Doping and intrinsic density from the printed values at an ohmic contact

Lecturer: Take a p-type silicon substrate contact at 300 K. These readings are made for the exercise, in the form in which a drift-diffusion program would print them. The electron density at the contact node is 7.40 × 10⁴ cm⁻³, rounded to the nearest 100 cm⁻³. The potential at the same node is rounded to the nearest 1 mV, with halves rounded upward:

applied 0 mV: ψ = −302 mV
applied −1000 mV: ψ = −1302 mV
applied −2000 mV: ψ = −2302 mV

The temperature and the applied voltages are inputs of the run, so we take them as free of error. Find the net acceptor density N and the intrinsic density nᵢ that the model used.

Student: One contact, two unknowns. Why not fit N to the potential and be done?

Lecturer: Write down the contact condition first, then see what the potential can tell you. Let C be the ionised donor density minus the ionised acceptor density, so N = −C. With Boltzmann statistics and V_T = k_B T/q,

n = nᵢ exp((ψ − φₙ)/V_T)
p = nᵢ exp((φₚ − ψ)/V_T)

Here φₙ and φₚ are the quasi-Fermi potentials. The zero of ψ is chosen so that n = p = nᵢ when ψ = φₙ = φₚ. What does an ideal ohmic contact impose?

Student: Both quasi-Fermi potentials equal the applied voltage V. Then the exponentials cancel in the product, and np = nᵢ².

Lecturer: And the second premise is local neutrality, p − n + C = 0. Put p = nᵢ²/n into it.

Student: n² − Cn − nᵢ² = 0. The product of the roots is −nᵢ², so one root is positive and one negative. The density is the positive one:

n = C/2 + √(C²/4 + nᵢ²), p = nᵢ²/n.

For the potential I subtract the two exponentials: n − p = 2nᵢ sinh((ψ − V)/V_T) = C. Since sinh is strictly increasing, it has a unique inverse:

ψ = V + V_T asinh(C/(2nᵢ)).

Lecturer: Now look at your proposal again. Multiply C and nᵢ by the same factor.

Student: The ratio C/nᵢ doesn't change, so ψ doesn't either. The potential fixes N/nᵢ and leaves the scale open. Fine, then I use the electron density instead.

Lecturer: By itself?

Student: From np = nᵢ² and p = n + N I get nᵢ² = n(n + N). That is a curve in the plane of N and nᵢ, not a point. So I need both readings.

Lecturer: You do. To keep signs simple, write ψ₀ = ψ − V and w = −ψ₀/V_T. For net acceptors w is positive. Then n = nᵢ e^(−w) and p = nᵢ e^w. Solve for the unknowns.

Student: The first relation gives the intrinsic density, and neutrality gives the doping:

nᵢ = n e^w
N = p − n = n(e^(2w) − 1)

With V_T = 25.85 mV and ψ₀ = −302 mV, I find w = 11.68 and N = 1.037 × 10¹⁵ cm⁻³. The potential is known to half a step in about three hundred, which is 0.17 percent. So I'd quote the doping to that accuracy.

Lecturer: Differentiate before you quote.

Student: All right. At fixed n,

d ln N/dw = 2e^(2w)/(e^(2w) − 1) = 2/(1 − e^(−2w)).

And δw = −δψ/V_T. So the error of the potential is compared with V_T, not with ψ₀ itself?

Lecturer: Yes. A relative error of ψ₀ is multiplied by 2w/(1 − e^(−2w)), which is 23.4 here. Include the density and you have, to first order,

δN/N = δn/n + 2δw/(1 − e^(−2w))
δnᵢ/nᵢ = δn/n + δw

Half a step of potential therefore moves N by 3.87 percent and nᵢ by 1.93 percent.

Student: The factor of two for the doping looks suspicious. Where does it come from physically?

Lecturer: You start from the minority density. One factor e^w takes you from n up to nᵢ, and a second one takes you from nᵢ up to p. Each factor carries the error of w once.

Student: Can I trust first-order errors for a rounding interval? Rounding isn't a small Gaussian noise.

Lecturer: You can avoid the approximation. N = n(e^(2w) − 1) increases with n and with w when both are positive. The two rounding intervals form a rectangle, so the extremes of N lie at two opposite corners. Take the low density with the small w, then the high density with the large w.

Student: That gives N between 9.975 × 10¹⁴ and 1.079 × 10¹⁵ cm⁻³. But I've used one potential and you gave me three. Averaging three readings should reduce the error by √3.

Lecturer: That rule needs independent errors. Write the rounding as a formula. With step s, the printed potential is

r = s floor((V + ψ₀)/s + 1/2).

What happens when V is a whole number k of steps?

Student: floor(x + k) = floor(x) + k. So r − V is the same number for every such bias. I see −302 mV three times after subtracting. The three rounding errors are one error, copied.

Lecturer: So the average has the same interval as a single reading. How would you choose biases that do add information?

Student: Fractions of a step? The sum V + ψ₀ would then cross a rounding threshold at some bias, and the crossing would locate ψ₀.

Lecturer: Here are three more readings, also made for the exercise:

applied 0.25 mV: ψ = −301 mV
applied 0.5 mV: ψ = −301 mV
applied 0.75 mV: ψ = −301 mV

Together with the reading at zero bias these are m = 4 readings, at biases Vⱼ = js/m with j = 0, …, m − 1.

Student: Each one gives an interval of width s for ψ₀, namely rⱼ − Vⱼ − s/2 ≤ ψ₀ < rⱼ − Vⱼ + s/2. I can intersect them. But how do I know the intersection will be narrow? Maybe we were lucky.

Lecturer: Add the readings and use Hermite's identity: for real x,

floor(x) + floor(x + 1/m) + … + floor(x + (m − 1)/m) = floor(mx).

Student: I'd like to see that proved before I rest an error bar on it.

Lecturer: Let D(x) be the right side minus the left side. Replace x by x + 1/m. The right side grows by 1. On the left, each term becomes the next one. The term floor(x) drops out and floor(x + 1) = floor(x) + 1 comes in, so the left side also grows by 1. Hence D has period 1/m. For 0 ≤ x < 1/m every floor in the identity is zero, so D = 0 there, and by periodicity everywhere.

Student: Then I set x = ψ₀/s + 1/2 and call the sum of the readings R. The identity says R/s = floor(mx), which means R/s ≤ mx < R/s + 1. Solving for ψ₀,

R/m − s/2 ≤ ψ₀ < R/m − s/2 + s/m.

The width is s/m whatever ψ₀ is. No luck involved.

Lecturer: Put in the numbers.

Student: R = −1205 mV. So ψ₀ lies between -301.75 and -301.50 mV. The midpoint is -301.625 mV. Is that the plain average of the readings?

Lecturer: It is the average of rⱼ − Vⱼ. The mean bias is (m − 1)s/(2m) = s/2 − s/(2m). Subtract it from R/m and you land on the midpoint of your interval. Averaging does help with these biases, and the half-width falls as 1/m.

Student: Then the inversion at the midpoint gives w = 11.667, and

N = 1.008 × 10¹⁵ cm⁻³, between 9.975 × 10¹⁴ and 1.018 × 10¹⁵ cm⁻³
nᵢ = 8.636 × 10⁹ cm⁻³, between 8.588 × 10⁹ and 8.684 × 10⁹ cm⁻³

The limits for nᵢ come from the same corners, because n e^w also increases with both n and w.

Lecturer: Which reading limits the doping now?

Student: The potential contributes 0.967 percent and the density 0.068 percent. The potential is still the larger part. More fractional biases would reduce it further, while the density part would stay.

Lecturer: Good. Why would it stay?

Student: At the contact n depends on C and nᵢ, not on V. Every bias prints the same density with the same rounding error.

Now I want to use the result in another run. To be cautious I'd take the highest N and the lowest nᵢ. Both are inside their limits.

Lecturer: Compute the electron density that this pair predicts.

Student: I get 7.244 × 10⁴ cm⁻³. The reading allowed nothing below 7.395 × 10⁴ cm⁻³. So the pair contradicts the data, although each value looked permitted.

Lecturer: The errors are linked through w. Eliminate it and you return to nᵢ²/(N + n) = n. The potential has dropped out of that combination, so its error is the rounding error of n. In the plane of N and nᵢ the permitted region is the image of your rectangle of readings, a narrow strip along this curve. Carry pairs (N, nᵢ) computed from one and the same pair (n, w).

The plot below shows nᵢ = √(n(n + N)) for the two rounding limits of the density, n = 7.395 × 10⁴ and 7.405 × 10⁴ cm⁻³, with the separate limits of N and nᵢ at 300 K as straight lines. The permitted pairs lie between the two curves, which cross the box of separate limits from corner to corner. Your cautious pair sits at the lower right corner of the box, well outside the strip.

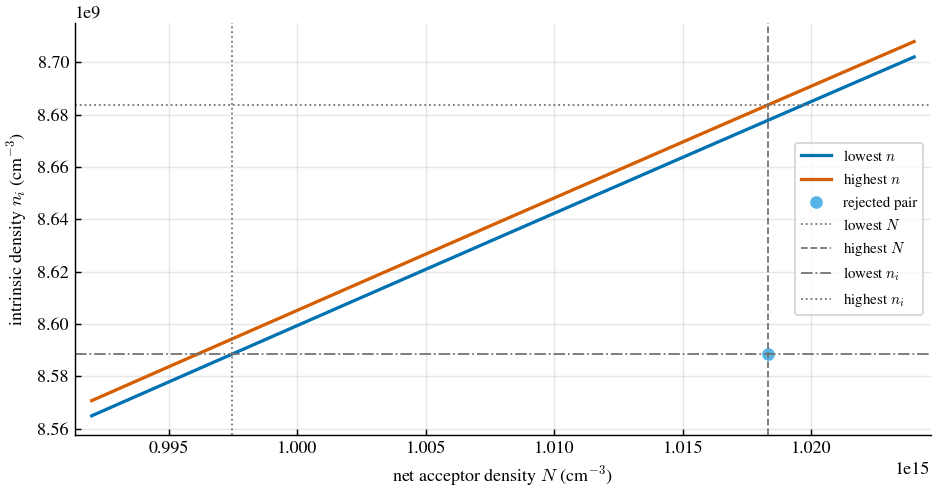

Student: While checking the pair I first typed n = C/2 + √(C²/4 + nᵢ²), and the last digits differed from what I got through p. Algebraically they're the same expression. Is my computer wrong?

Lecturer: The subtraction amplifies a rounding error. Call the square root S. From neutrality and np = nᵢ² you get S² = (p − n)²/4 + pn = (p + n)²/4, so S = (p + n)/2. Suppose the computed S has a relative error ε. What is the relative error of n?

Student: The absolute error is εS, since C/2 is unaffected. Divided by n it is ε(p + n)/(2n). For our contact the amplification is 6.8 × 10⁹. That's awful.

Lecturer: So for net acceptors compute the majority density first, as a sum of positive terms:

p = N/2 + √(N²/4 + nᵢ²), then n = nᵢ²/p.

The same error of S now gives p a relative error εS/p = ε(p + n)/(2p). This is smaller than ε because n < p. To first order, n inherits it with the opposite sign.

Student: Then why not print p in the log as well? The inversion would be easier too.

Lecturer: Work it out. Suppose the log gave p and ψ but not n.

Student: Then n = p e^(−2w), so N = p(1 − e^(−2w)) and nᵢ = p e^(−w). Differentiating,

δN/N = δp/p + 2δw/(e^(2w) − 1)
δnᵢ/nᵢ = δp/p − δw

With our final half-width of the potential, its contribution to N would be a fraction 7.1 × 10⁻¹³. So the doping would hardly notice the potential. But nᵢ would still carry the full δw.

Lecturer: Right. Both log formats determine the two parameters. They differ in how the error of the potential is passed on: twice to the doping from the minority density, and with the factor 2/(e^(2w) − 1) from the majority density.

Student: One more objection. You declared the temperature free of error. What if I evaluate the log with the wrong temperature?

Lecturer: Keep n and ψ₀ fixed as readings. Then w = −ψ₀/V_T is proportional to 1/T, so dw/dT = −w/T. Use your derivative of ln N.

Student: d ln N/dT = −(2w/T)/(1 − e^(−2w)). One kelvin too high lowers the inferred doping by 7.78 percent, to first order. That's more than the whole rounding error!

Lecturer: You can state the requirement in general. From w = −ψ₀/V_T, a temperature error δT shifts w by as much as a potential error δψ when δT/T = δψ/|ψ₀|. With the final half-width of the potential this is 0.124 K. To keep the temperature contribution below the potential contribution, the temperature used in the inversion must agree with that of the run more closely than this.

Student: And how do I know the inferred values are right, rather than consistent with my own algebra?

Lecturer: Here is what produced the readings: an assumed net acceptor density of 10¹⁵ cm⁻³ and an assumed intrinsic density of 8.6 × 10⁹ cm⁻³. Run the contact formulas forward.

Student: ψ₀ = −V_T asinh(N/(2nᵢ)) = −301.531 mV, and n = 7.396 × 10⁴ cm⁻³ through p. Adding each bias and rounding gives back all six potentials. The density rounds to the printed one. Both assumed parameters lie inside the limits I found.

Lecturer: Those are the parameters of this model contact. The inference used Boltzmann statistics, equal quasi-Fermi potentials at the contact, local neutrality, and a known temperature and bias. Under these premises, the minority density and the potential together fix the doping and the intrinsic density, and the rounding intervals fix how far each can move.